# How the polarisability of a free-electron chain grows with its length

A conjugated chain is modelled as a box holding independent electrons. Their polarisability along the chain follows in closed form and grows as the cube of the electron number. A gap that survives in long chains changes this to linear growth. At each **Predict** prompt, decide on an answer before reading on.

## 1. Premises and conventions

- Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. The electron has charge $-1$.
- The chain has $N$ carbon atoms, $N$ even, and each supplies one mobile electron. The electrons move along $x$ and do not interact with each other. The nuclei are fixed.
- The electrons are confined to $0<x<L$ by hard walls, where every wavefunction vanishes.
- Neighbouring atoms are a distance $d$ apart along the chain, and each wall lies $d/2$ beyond an end atom. Hence $L=Nd$, and the electron density $N/L=1/d$ is the same for all chains.
- The lowest $M=N/2$ levels hold two electrons each.

A uniform field $F$ along $+x$ gives an electron the potential energy $+Fx$. Subtracting the constant $FL/2$ changes energies by a term linear in $F$. The polarisability belongs to the quadratic term, so it is unaffected. We therefore use the perturbation

$$F\,y,\qquad y=x-\tfrac{L}{2}.$$

The polarisability $\alpha_n$ of level $n$ is defined by

$$\varepsilon_n(F)=\varepsilon_n-\tfrac12\alpha_nF^2+\dots$$

There is no linear term: $|\psi_n|^2$ is symmetric about the centre of the box and $y$ is antisymmetric, so $\langle\psi_n|y|\psi_n\rangle=0$.

## 2. The response of one level

Without the field, and with a flat potential in the box,

$$\psi_n=\sqrt{\tfrac2L}\,\sin kx,\qquad k=\frac{n\pi}{L},\qquad \varepsilon_n=\frac{k^2}{2}.$$

Write the perturbed function as $\psi_n+F\phi+F^2\chi+\dots$. The terms of first order in $F$ in the Schrödinger equation give

$$\left(-\tfrac12\frac{d^2}{dx^2}-\tfrac12k^2\right)\phi=-y\,\psi_n
\quad\Longrightarrow\quad
\phi''+k^2\phi=2y\,\psi_n .$$

**Predict.** The right-hand side is $y\sin kx$ times a constant. Which products of powers of $y$ with sines and cosines should a trial solution contain?

The operator $d^2/dx^2+k^2$ annihilates a bare $\sin kx$ or $\cos kx$ and lowers the power of $y$ in front of one. A term $y^2\cos kx$ is therefore needed to produce $y\sin kx$. Direct differentiation gives

$$\left(\frac{d^2}{dx^2}+k^2\right)y^2\cos kx=2\cos kx-4ky\sin kx,$$

$$\left(\frac{d^2}{dx^2}+k^2\right)y\sin kx=2k\cos kx .$$

Take $\phi=\sqrt{2/L}\,\big(Ay^2\cos kx+By\sin kx+C\cos kx\big)$. Matching $y\sin kx$ requires $A=-1/(2k)$. Cancelling $\cos kx$ requires $B=-A/k=1/(2k^2)$.

The constant $C$ follows from the walls. There $y^2=L^2/4$, $\sin kx=0$ and $\cos kx\neq0$, so $C=-AL^2/4=L^2/(8k)$. Thus

$$\phi=\sqrt{\tfrac2L}\left[\frac{1}{2k}\left(\frac{L^2}{4}-y^2\right)\cos kx+\frac{y\sin kx}{2k^2}\right].$$

A multiple of $\psi_n$ could be added to $\phi$. It would not affect the energy below, because $\langle\psi_n|y|\psi_n\rangle=0$.

## 3. From the response to the polarisability

The terms of second order in $F$ read

$$(H_0-\varepsilon_n)\chi+y\phi=\varepsilon_n^{(2)}\psi_n .$$

Multiply by $\psi_n$ and integrate. The first term vanishes because $H_0$ is Hermitian and $H_0\psi_n=\varepsilon_n\psi_n$. What remains is

$$\varepsilon_n^{(2)}=\langle\psi_n|y|\phi\rangle=\frac2L\left[\frac{I_1}{4k}+\frac{I_2}{2k^2}\right],$$

where $\sin kx\cos kx=\tfrac12\sin2kx$ has been used and

$$I_1=\int_0^L y\left(\frac{L^2}{4}-y^2\right)\sin2kx\,dx,\qquad I_2=\int_0^Ly^2\sin^2kx\,dx .$$

Both integrals reduce to a simpler one. At both walls $\cos2kx=1$ and $\sin2kx=0$, so integration by parts gives

$$J=\int_0^Ly\sin2kx\,dx=-\frac{L}{2k}.$$

For $I_1$, integrate by parts twice. The first boundary term vanishes because the polynomial is zero at the walls, the second because $\sin2kx$ is. The second derivative of the polynomial is $-6y$, so

$$I_1=\frac{6}{(2k)^2}J=-\frac{3L}{4k^3}.$$

For $I_2$, use $\sin^2kx=\tfrac12(1-\cos2kx)$. One integration by parts gives

$$\int_0^Ly^2\cos2kx\,dx=-\frac{1}{k}J=\frac{L}{2k^2},$$

and $\int_0^Ly^2dx=L^3/12$. Therefore

$$I_2=\frac{L^3}{24}-\frac{L}{4k^2}.$$

Collecting terms,

$$\varepsilon_n^{(2)}=\frac2L\left[-\frac{3L}{16k^4}+\frac{L^3}{48k^2}-\frac{L}{8k^4}\right]
=\frac{L^2}{24k^2}-\frac{5}{8k^4}.$$

Since $\alpha_n=-2\varepsilon_n^{(2)}$ and $k=n\pi/L$,

$$\boxed{\;\alpha_n=\frac{L^4}{12\pi^2n^2}\left[\frac{15}{(n\pi)^2}-1\right]\;}$$

**Predict.** Which levels have a positive polarisability?

The bracket falls as $n$ grows and would vanish at $n=\sqrt{15}/\pi=$ 1.23. It is therefore positive for $n=1$ and negative for every $n\ge2$. The field lowers the first level at second order and raises all the others.

## 4. Filling the box

For small $F$ the same $M$ levels remain the lowest, since the levels are not degenerate. The total energy is $2\sum_{n\le M}\varepsilon_n(F)$, so

$$\alpha(N)=2\sum_{n=1}^{M}\alpha_n .$$

**Predict.** All terms after the first are negative. Can the sum become negative when many levels are filled?

Sum first over all levels. With $\sum_{n\ge1}n^{-2}=\pi^2/6$ and $\sum_{n\ge1}n^{-4}=\pi^4/90$,

$$\sum_{n=1}^\infty\alpha_n=\frac{L^4}{12}\left[\frac{15}{\pi^4}\frac{\pi^4}{90}-\frac1{\pi^2}\frac{\pi^2}{6}\right]=\frac{L^4}{12}\left[\frac16-\frac16\right]=0 .$$

The filled levels therefore contribute the opposite of the empty ones:

$$\alpha(N)=-2\sum_{n>M}\alpha_n=\frac{L^4}{6\pi^2}\sum_{n>M}\left[\frac1{n^2}-\frac{15}{\pi^2n^4}\right].$$

Every empty level has $n\ge2$ and hence $\alpha_n<0$, so $\alpha(N)$ is positive for every chain. At fixed $L$, each further pair lowers it towards zero.

To find the behaviour for large $M$, compare the sums with integrals:

$$\frac1{M+1}<\sum_{n>M}\frac1{n^2}<\frac1M,\qquad 0<\sum_{n>M}\frac1{n^4}<\frac1{3M^3}.$$

Define $r$ as the ratio of $\alpha(N)$ to $L^4/(3\pi^2N)$. Since $M=N/2$,

$$r=M\sum_{n>M}\left[\frac1{n^2}-\frac{15}{\pi^2n^4}\right],\qquad
\frac{M}{M+1}-\frac{5}{\pi^2M^2}<r<1 .$$

Both limits tend to 1 as $M$ grows. Hence, for large $N$,

$$\boxed{\;\alpha(N)\simeq\frac{L^4}{3\pi^2N}=\frac{d^4}{3\pi^2}N^3\;}$$

where the last form uses $L=Nd$. The upper limit $r<1$ shows that the leading formula lies above the full sum at every $N$.

## 5. What bond alternation changes

**Predict.** The highest filled and lowest empty levels of the flat box are separated by $(2M+1)\pi^2/(2L^2)=(N+1)\pi^2/(2L^2)$. What happens to this gap at fixed density as the chain grows?

It falls as $1/N$. Now let the bonds alternate, and represent the alternation by a potential that repeats every two atoms.

Divide the box into $M$ cells of length $a=2d$, so that $L=Ma$. Each cell contains two atoms joined by a double bond at its centre. Single bonds cross the borders between cells, and at each of these borders we place a repulsive barrier:

$$H=-\frac12\frac{d^2}{dx^2}+g\sum_{m=1}^{M-1}\delta(x-ma),\qquad g>0 .$$

From here on, $\psi_i$ and $\varepsilon_i$ are the eigenfunctions and levels of this $H$. We first show that the gap above level $M$ has a positive lower bound that does not depend on $N$.

**The filled side.** For each cell, take the function equal to $\sqrt{2/a}\,\sin(\pi x/a)$ inside it and zero elsewhere. These $M$ functions are orthonormal and vanish at every barrier. Any normalised combination of them has the energy $\pi^2/(2a^2)$. The min-max principle then gives

$$\varepsilon_M\le\frac{\pi^2}{2a^2}.$$

**The empty side.** Assign half of each barrier to each adjoining cell. The energy of a function $\psi$ is a sum over cells of

$$\frac12\int_{\rm cell}|\psi'|^2dx+\frac g2\left(|\psi_{\rm left}|^2+|\psi_{\rm right}|^2\right),$$

where the terms at the two outer walls are zero. Now drop the requirements that $\psi$ be continuous at the borders and vanish at the walls. This enlarges the set of allowed functions, so by the min-max principle no level can rise.

The cells are then independent and identical, with levels $\lambda_1<\lambda_2<\dots$. Together they have $M$ levels at $\lambda_1$, and the next is $\lambda_2$. Hence $\varepsilon_{M+1}\ge\lambda_2$.

**Predict.** What symmetry about the cell centre does the second cell level have?

Let $z$ be the distance from the cell centre and $q$ the wavenumber. Minimising the cell energy gives the boundary condition $\psi'=-g\psi$ at $z=a/2$ and its mirror image at $z=-a/2$. Put $u=qa/2$.

- Even functions, $\cos qz$, require $u\tan u=ga/2$. There is one solution in $0<u<\pi/2$ and none in $\pi/2\le u\le\pi$.
- Odd functions, $\sin qz$, require $u\cot u=-ga/2$. There is none in $0<u\le\pi/2$ and one in $\pi/2<u<\pi$, where $u\cot u$ falls steadily from 0 without limit.

The second level is therefore odd, with $\lambda_2=q^2/2=2u^2/a^2$. The gap obeys

$$\varepsilon_{M+1}-\varepsilon_M\ge\Delta,\qquad
\Delta=\frac{4u^2-\pi^2}{2a^2}>0,\qquad u\cot u=-\frac{ga}{2},\quad \frac\pi2<u<\pi .$$

The number $N$ does not appear in $\Delta$.

## 6. Linear growth from a lasting gap

Let $i$ label filled levels, $b$ empty levels, and $\omega_{ib}=\varepsilon_b-\varepsilon_i$. Second-order perturbation theory gives

$$\alpha_i=2\sum_{k\ne i}\frac{|x_{ik}|^2}{\varepsilon_k-\varepsilon_i}.$$

In the sum over filled levels, a pair of filled levels contributes two terms of opposite sign, which cancel. With two electrons per level,

$$\alpha=4\sum_{i,b}\frac{|x_{ib}|^2}{\omega_{ib}}=\sum_{i,b}\frac{f_{ib}}{\omega_{ib}^2},\qquad f_{ib}=4\,\omega_{ib}|x_{ib}|^2>0\ \text{or}\ =0 .$$

The potential depends on position alone, so the Thomas–Reiche–Kuhn sum rule holds for each level: $2\sum_k(\varepsilon_k-\varepsilon_i)|x_{ik}|^2=1$. Summing over the $N$ electrons, with the same cancellation, gives

$$\sum_{i,b}f_{ib}=N .$$

**Upper bound.** Each $\omega_{ib}$ is at least $\Delta$, so

$$\alpha\le\frac{N}{\Delta^2}.$$

**Predict.** This excludes growth as $N^3$. Does it also exclude growth slower than $N$?

It does not, so a lower bound is needed. Let $p$ be the momentum operator. The commutator $[H,x]=-ip$ gives $\omega_{ib}^2|x_{ib}|^2=|p_{ib}|^2$. Extending the sum from the empty levels to all levels adds no negative terms, so

$$\sum_{i,b}f_{ib}\,\omega_{ib}=4\sum_{i,b}|p_{ib}|^2\le4\sum_i\int_0^L|\psi_i'|^2dx .$$

The integral is twice the kinetic energy of level $i$. The barrier energy is not negative, so the kinetic energy is at most $\varepsilon_i\le\varepsilon_M\le\pi^2/(2a^2)$. There are $M=N/2$ filled levels, and therefore

$$\frac1N\sum_{i,b}f_{ib}\,\omega_{ib}\le\frac{2\pi^2}{a^2}.$$

The weights $f_{ib}/N$ add up to 1 and the function $1/\omega^2$ is convex. By Jensen's inequality, the mean of $1/\omega^2$ is at least the inverse square of the mean of $\omega$. Together with the upper bound,

$$\boxed{\;\frac{a^4}{4\pi^4}\le\frac{\alpha}{N}\le\frac1{\Delta^2}\;}$$

Both limits are positive and independent of $N$. In this sense the gap restores linear growth: $\alpha/N$ stays between two fixed constants.

The flat box fits the same argument. Its gap is $(N+1)\pi^2/(2L^2)$, which turns the upper bound into $4NL^4/[\pi^4(N+1)^2]$. At fixed density this grows as $N^3$, so the closing gap leaves room for the cubic law.

## 7. Illustration: butadiene to decapentaene

Take a model series with $N=4$, 6, 8 and 10, named after the corresponding polyenes. The atomic spacing along the chain is an assumed $d=$ 1.4 Å, and the barrier strength is an assumed $ga=$ 2. The results belong to this model.

To express $\alpha$ as a volume, restore the Bohr radius $a_0$ and the Hartree energy $E_h$. A result proportional to $L^4$ becomes $L^4/a_0$ times the same number, and the upper bound becomes $Na_0^3(E_h/\Delta)^2$.

For butadiene two levels are filled:

$$\alpha(4)=2(\alpha_1+\alpha_2)=\frac{L^4}{6\pi^2a_0}\left[\left(\frac{15}{\pi^2}-1\right)+\frac14\left(\frac{15}{4\pi^2}-1\right)\right].$$

With $L=4d=$ 5.60 Å this is 11.4 Å³. The other chains follow by adding one level at a time.

For the alternating chain, $u\cot u=-ga/2$ has the root $u=$ 2.029. The guaranteed gap is then $\Delta=$ 3.20 eV.

| Chain | $N$ | $L$ (Å) | Flat box, full sum (Å³) | Flat box, $L^4/(3\pi^2Na_0)$ (Å³) | Alternating chain, upper bound (Å³) |
|---|---|---|---|---|---|
| Butadiene | 4 | 5.60 | 11.4 | 15.7 | 42.7 |
| Hexatriene | 6 | 8.40 | 43.3 | 53.0 | 64.1 |
| Octatetraene | 8 | 11.2 | 108 | 126 | 85.5 |
| Decapentaene | 10 | 14.0 | 219 | 245 | 107 |

**Predict.** If the full sum is fitted by a power of $N$ through the first and last chains, is the exponent above or below 3?

With $N_1$ and $N_2$ the electron numbers of the first and last chains, the exponent is

$$\frac{\ln[\alpha(N_2)/\alpha(N_1)]}{\ln(N_2/N_1)}=\;$$ 3.22.

It exceeds 3 because the ratio $r$ of the full sum to the cubic formula rises from 0.730 at $N=4$ to 0.892 at $N=$ 10.

The last column grows linearly. For butadiene and hexatriene it lies above the flat-box value, so the bound does not decide which model is more polarisable. For octatetraene and decapentaene it lies below the flat-box value: in these two chains the assumed alternation must reduce the polarisability. For decapentaene, the flat box gives 219 Å³, while the alternating chain cannot exceed 107 Å³.

The flat-box polarisability leaves the range allowed to the alternating chain between $N=6$ and $N=8$, and the distance widens as the chain grows. Both models are plotted against $N$ on logarithmic axes, with $d=$ 1.4 Å and $ga=$ 2 held fixed. The full sum approaches the cubic formula from below, while the two bounds on the alternating chain run parallel because both are proportional to $N$.

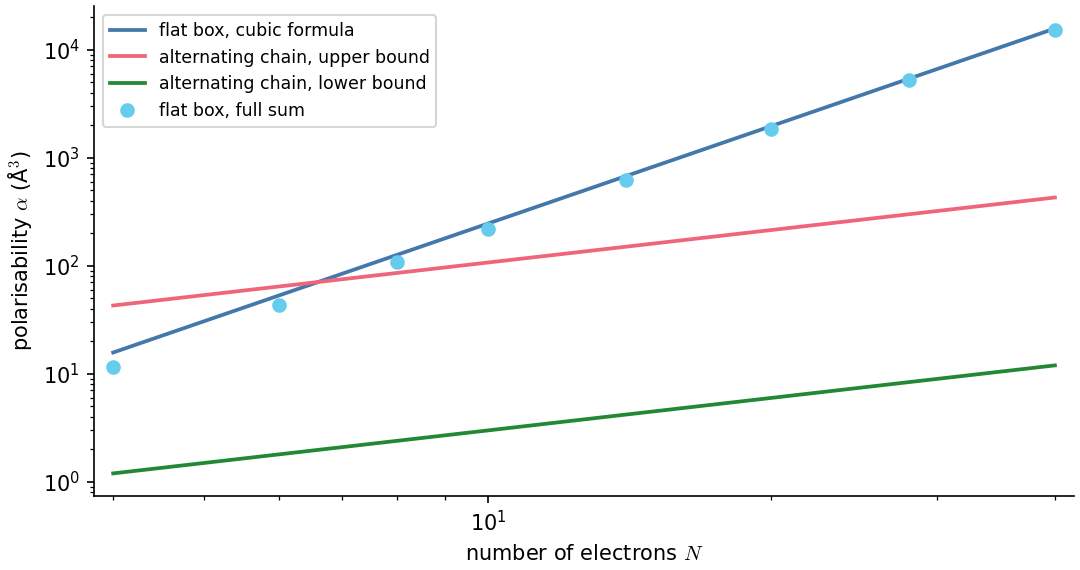

